# Polarization gating with Gaussian and sech pulses

Two counter-rotating circular pulses, one delayed by $T_d$, add up to light that is linear midway between their peaks and elliptical on either side. The gate is the interval in which the ellipticity stays below a chosen threshold, here 0.20. The model assumes ideal circular pulses with equal envelopes $f$. How does the gate change if the Gaussian is replaced by the familiar soliton shape, sech, with the same 5 fs intensity width?

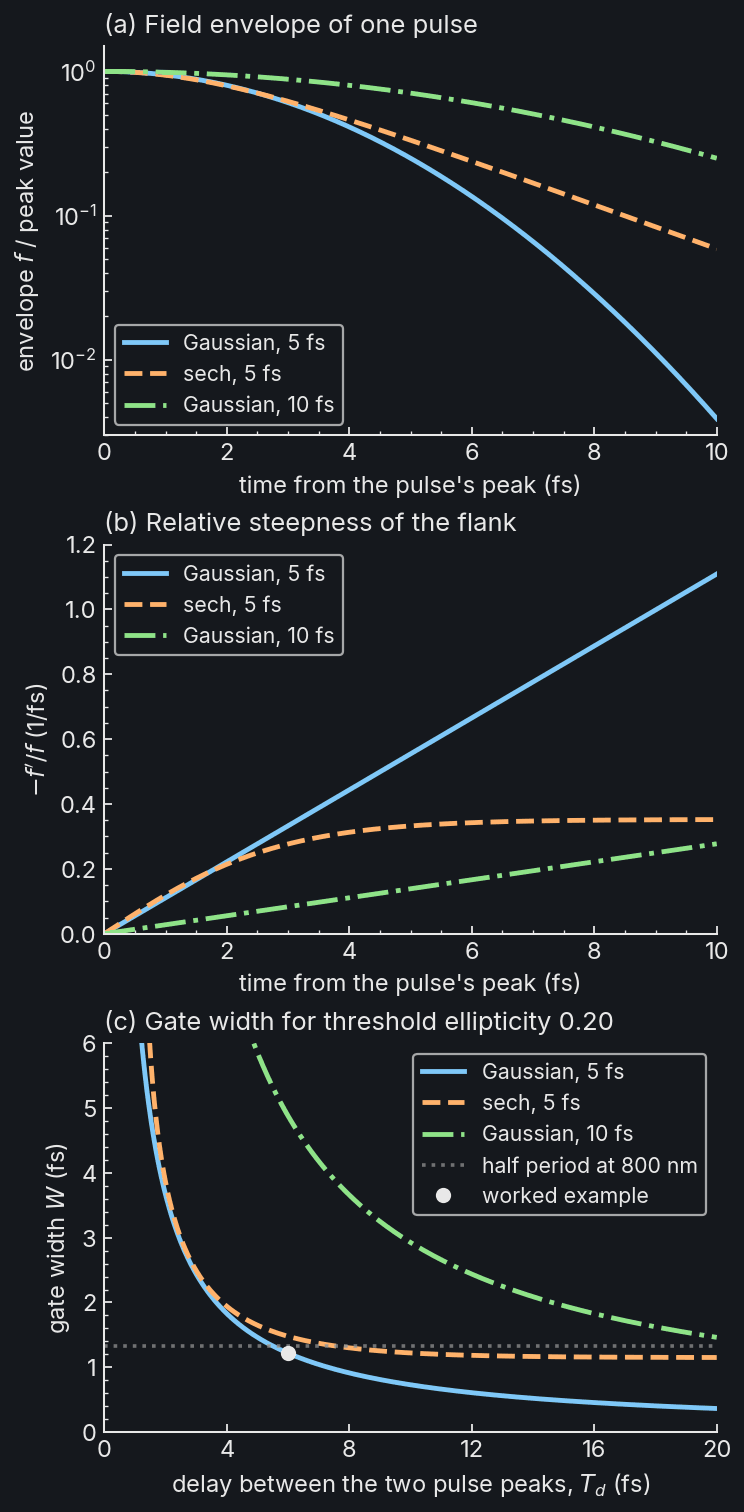

**What carries over.** At the gate centre, one pulse is falling and the other rising, each $T_d/2$ from its own peak. The ellipticity therefore passes through zero with slope $-f'/f$, taken at $T_d/2$. On the logarithmic axis of (a), this is the downward steepness of the curve, in natural-log units; (b) plots it directly.

For $T_d=12$ fs, go to 6 fs in (b). The blue line stands near 0.67 fs⁻¹, so the gate lasts about $2\times0.20/0.67\approx0.60$ fs. Repeat the division with the orange height, then check both results at 12 fs in (c).

**What changes.** The Gaussian keeps bending downwards in (a), so more delay always finds a steeper flank. The sech wing becomes a straight line, an exponential with one fixed steepness. Beyond that point, extra delay buys almost no shortening, and the orange curve in (c) settles onto a floor.

The exponential wings also matter at short delay. At 1 fs in (b), orange is slightly above blue, yet at $T_d=2$ fs in (c) the sech gate is the longer one. The central slope no longer decides the width. Far from the centre, two delayed exponentials keep a constant ratio, so the sech ellipticity levels off at $\tanh(\kappa T_d/2)$, where $\kappa=0.3525$ fs⁻¹ is the final steepness. For this delay that is only 0.34, and the approach to it delays the threshold crossing. The Gaussian pair tends to circular light at any nonzero delay.